# How does Q-valley lowering scale with layer number in a WSe₂ chain model?

**Question.** I describe the conduction band of an $N$-layer 2H-WSe₂ film by two valleys, one at the zone corner K and one at a point Q on the Γ–K line. Each layer couples to its nearest neighbours. In the monolayer of this model, K lies below Q. At what $N$ does the minimum move to Q, how does the answer scale with the couplings, and how fast do the edges approach their bulk values? Does the same argument give the gap?

---

## Answer

The interlayer coupling lowers a conduction valley by $2t\cos[\pi/(N+1)]$, where $t$ is the magnitude of its interlayer hopping. Q becomes the minimum when its extra lowering exceeds the monolayer offset:

$$2(t_Q-t_K)\cos\frac{\pi}{N+1}>\Delta,\qquad \Delta=E_Q(1)-E_K(1)>0 .$$

### Premises and the chain spectrum

The layers share one in-plane lattice, so hopping conserves in-plane crystal momentum and the valleys do not mix. Each valley has one orbital per layer, equal layer energies $E_0$, orthogonal orbitals and nearest-layer hopping. Spin splitting is zero until the section that restores it.

With $t>0$ and the hopping element written as $-t$, the amplitudes obey

$$E\psi_n=E_0\psi_n-t(\psi_{n+1}+\psi_{n-1}),\qquad \psi_0=\psi_{N+1}=0 .$$

The trial form $\psi_n=\sin n\theta$ gives $E=E_0-2t\cos\theta$. The far boundary requires $\theta=j\pi/(N+1)$, hence

$$E_j=E_0-2t\cos\frac{j\pi}{N+1},\qquad j=1,\dots,N .$$

These are $N$ distinct energies, so the list is complete. Reversing the sign of $\psi_n$ on every second layer reverses the sign of the hopping and leaves the spectrum unchanged. Only the magnitude $t$ therefore matters.

Write $c_N=\cos[\pi/(N+1)]$. The lowest level is $E_0-2tc_N$, and $c_1=0$ recovers the monolayer.

### Dimensional analysis

The valley difference is

$$W(N)=E_Q(N)-E_K(N)=\Delta-2\tau c_N,\qquad \tau=t_Q-t_K .$$

For $\tau>0$, division by $\tau$ leaves two dimensionless variables, $N$ and $r$:

$$\frac{W}{\tau}=2(r-c_N),\qquad r=\frac{\Delta}{2\tau}.$$

Scaling all energies by a common factor leaves the crossover layer number unchanged. The layer spacing $d$ does not enter $W$. It enters when energies are converted to a mass, and $\hbar$, $t$ and $d$ form the mass scale $\hbar^2/(td^2)$.

If $\tau\le0$, then $W\ge\Delta>0$ and K remains the minimum for every $N$.

### Few layers and many layers

For few layers the lowering takes these values:

| $N$ | lowering $2tc_N$ |
|---|---|
| 1 | $0$ |
| 2 | $t$ |
| 3 | $\sqrt2\,t$ |
| 4 | $\tfrac12(1+\sqrt5)\,t$ |

The bulk limit is $2t$, so the bilayer already has half of the full lowering.

For many layers, set $x=\pi/(N+1)$. The distance of the edge from its bulk value is

$$\delta(N)=2t(1-\cos x)=4t\sin^2\frac{x}{2}=\frac{\pi^2t}{(N+1)^2}-\frac{\pi^4t}{12(N+1)^4}+\dots$$

The first term is a particle-in-a-box energy. The bulk band $-2t\cos(k_zd)$ has curvature $2td^2$ at its minimum, which gives

$$m_z=\frac{\hbar^2}{2td^2},\qquad \frac{\hbar^2\pi^2}{2m_z[(N+1)d]^2}=\frac{\pi^2t}{(N+1)^2}.$$

The box width is $(N+1)d$ because the amplitude vanishes one spacing beyond each outer layer. At $N=2$ the box term exceeds the chain result by 9.7%.

Adding one layer to a thick film lowers the edge further by

$$2t(c_{N+1}-c_N)\simeq\frac{2\pi^2t}{N^3}.$$

The distance from bulk thus falls as $N^{-2}$, and the step per added layer as $N^{-3}$.

### Where the valley crossover lies

Treat $N$ as continuous and set $W=0$. For $0<r<1$,

$$N^*=\frac{\pi}{\arccos r}-1 .$$

Since $c_N$ increases with $N$, Q is the minimum for all integers $N>N^*$. At an integer $N=N^*$ the valleys are degenerate.

**Small offset or strong Q coupling, $r\ll1$.** Expanding the inverse cosine about zero gives

$$N^*=1+\frac{4r}{\pi}+\frac{8r^2}{\pi^2}+\dots$$

The bilayer is then the first film with its minimum at Q. The condition for this is $r<c_2=1/2$, or $\Delta<t_Q-t_K$.

**Offset close to the full bulk lowering, $r\to1^-$.** With $\eta=1-r$, $\arccos r=\sqrt{2\eta}\,(1+\eta/12+\dots)$, so

$$N^*=\frac{\pi}{\sqrt{2\eta}}\left(1-\frac{\eta}{12}+\dots\right)-1 .$$

The crossover thickness diverges as $\eta^{-1/2}$. Its sensitivity $dN^*/dr$ diverges as $\pi/(2\eta)^{3/2}$, so a small change of hopping then moves the crossover by many layers.

The plot below shows $N^*$ against $r$, the only parameter it depends on, together with the small-$r$ series through second order. The full curve reaches the bilayer line at $r=1/2$ and steepens towards $r=1$, while the series falls increasingly below it.

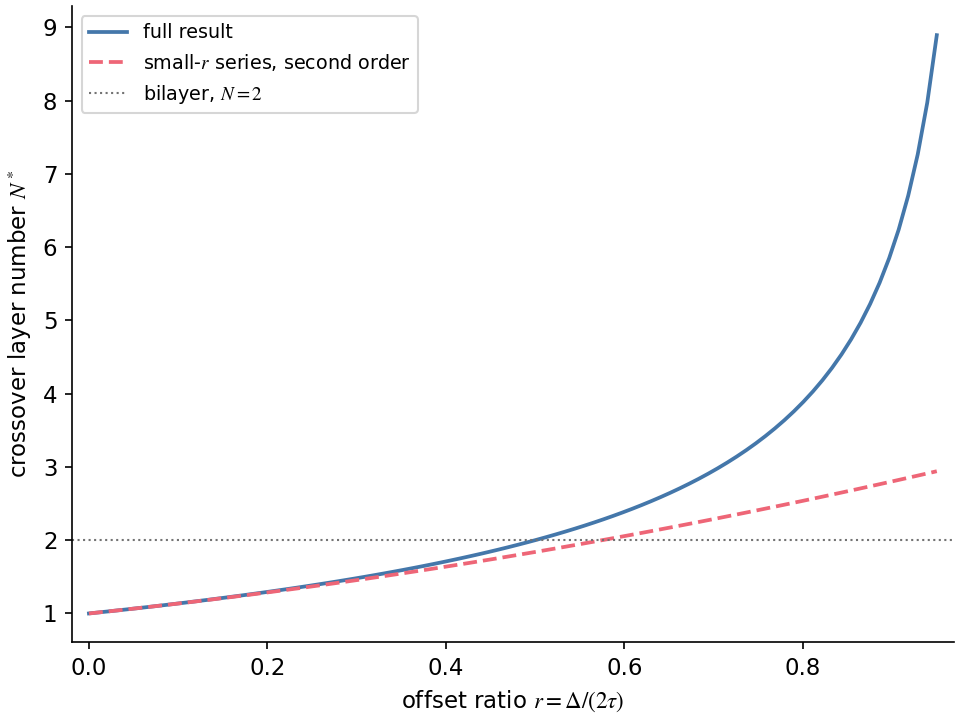

**Offset too large, $r\ge1$.** Every finite film has $c_N<1$, so K remains the minimum.

**Weak K coupling, $\kappa=t_K/t_Q\ll1$.** Put $r_0=\Delta/(2t_Q)<1$. Then $r=r_0/(1-\kappa)$, and to first order in $\kappa$

$$N^*\simeq\frac{\pi}{\arccos r_0}-1+\frac{\pi r_0\,\kappa}{(\arccos r_0)^2\sqrt{1-r_0^2}} .$$

K coupling delays the crossover because K is lowered too. At $\kappa\ge1-r_0$ the crossover is gone.

### Numbers for the WSe₂ setting

The compiled lattice constant of 2H-WSe₂ is $c=$ 12.96 Å at 300 K (arXiv:1605.07067). The 2H cell holds two equivalent layers, so $d=c/2=$ 6.48 Å.

The energies are assumed model parameters: $t_Q=$ 150 meV, $t_K=$ 10 meV and $\Delta=$ 50 meV. The results below therefore belong to the model.

They give $r=$ 0.179 and $N^*=$ 1.26, so the bilayer is the first film with its minimum at Q. The small-$r$ series through second order gives 1.25.

| $N$ | K lowering (meV) | Q lowering (meV) | $E_Q-E_K$ (meV) |
|---|---|---|---|
| 1 | 0 | 0 | 50 |
| 2 | 10.0 | 150.0 | -90.0 |
| 3 | 14.1 | 212.1 | -148.0 |
| 4 | 16.2 | 242.7 | -176.5 |
| 8 | 18.8 | 281.9 | -213.1 |
| $\infty$ | 20.0 | 300.0 | -230.0 |

With the two hoppings fixed, the crossover stays at the bilayer for any positive offset below 140 meV.

The out-of-plane mass at Q is $m_z=$ 0.605 $m_e$. To find where the Q edge comes within an energy $\varepsilon$ of bulk, solve $\delta(N)=\varepsilon$:

$$N_\varepsilon=\frac{\pi}{2\arcsin\sqrt{\varepsilon/(4t_Q)}}-1\simeq\pi\sqrt{\frac{t_Q}{\varepsilon}}-1\qquad(\varepsilon\ll4t_Q).$$

For $\varepsilon=k_BT=$ 25.9 meV at 300 K, $N_\varepsilon=$ 6.51. The first integer beyond it is 7 layers, or a thickness $Nd=$ 4.54 nm.

### Restoring the spin splitting at Q

In the 2H stack, neighbouring layers are related by a half-turn about the normal. A wavevector $\mathbf k$ in one layer therefore plays the role of $-\mathbf k$ in the next. Time reversal of an isolated layer pairs $(\mathbf k,\uparrow)$ with $(-\mathbf k,\downarrow)$, so the splitting alternates in sign from layer to layer.

Take the spin component along the normal as conserved, and let the Q energies for one spin be $E_0\pm\lambda$ on alternate layers, with $\lambda\geq0$. In matrix form,

$$H-E_0=\lambda S-t_QA,\qquad SA=-AS,\qquad S^2=1,$$

where $S$ holds the alternating signs and $A$ connects neighbours. The cross terms cancel on squaring:

$$(H-E_0)^2=\lambda^2+t_Q^2A^2 .$$

The largest eigenvalue of $A$ is $2c_N$, with eigenvector $v$. For $N\ge2$ the vectors $v$ and $Sv$ span an invariant plane, in which $H-E_0$ has eigenvalues $\pm\sqrt{\lambda^2+4t_Q^2c_N^2}$. The squared equation excludes anything lower. Measured from the lower monolayer spin level $E_0-\lambda$, the lowering is

$$D_Q(N)=\sqrt{\lambda^2+4t_Q^2c_N^2}-\lambda .$$

This also gives zero at $N=1$. For $N\ge2$ its two regimes are

$$D_Q\simeq2t_Qc_N-\lambda+\frac{\lambda^2}{4t_Qc_N}\quad(\lambda\ll2t_Qc_N),$$

$$D_Q\simeq\frac{2t_Q^2c_N^2}{\lambda}-\frac{2t_Q^4c_N^4}{\lambda^3}\quad(\lambda\gg2t_Qc_N).$$

The lowering changes from linear to quadratic in the hopping. The leading forms $2t_Qc_N$ and $2t_Q^2c_N^2/\lambda$ meet at $\lambda=t_Qc_N$.

Now set $t_K=0$, so that the K edge stays fixed, and measure $\Delta$ between the lower spin levels of the monolayer. The condition $D_Q>\Delta$ becomes, after moving $\lambda$ to the right and squaring two positive sides,

$$c_N>r_\lambda=\frac{\sqrt{\Delta(\Delta+2\lambda)}}{2t_Q}.$$

The earlier crossover formulas hold with $r$ replaced by $r_\lambda$. For an assumed $\lambda=$ 100 meV, $r_\lambda=$ 0.373 and $N^*=$ 1.64. The bilayer lowering is 80.3 meV, and the bilayer minimum is still at Q. It returns to K when $\lambda$ exceeds

$$\lambda_2=\frac12\left(\frac{t_Q^2}{\Delta}-\Delta\right),$$

which is 200 meV here.

### The gap and the valence maximum

Return to zero spin splitting. A valence edge is the highest level of its chain, so hopping raises it by $2t_vc_N$. For one fixed pair of conduction and valence valleys,

$$E_g^{\rm pair}(N)=E_g^{\rm pair}(1)-2(t_c+t_v)\cos\frac{\pi}{N+1}.$$

The fundamental gap is the smallest of these pair gaps. When a band edge changes valley, the monolayer reference $E_g^{\rm pair}(1)$ changes with it.

If the monolayer valence maximum is at K, an offset $\Delta_v>0$ above Γ, the maximum moves to Γ when

$$2t_\Gamma c_N>\Delta_v+2t_{K,v}c_N .$$

This is the Q condition with $\tau$ replaced by $t_\Gamma-t_{K,v}$ and $\Delta$ by $\Delta_v$. The same $N^*$ formula and limits follow. The two band edges can change valley at different layer numbers, since their ratios $r$ are independent.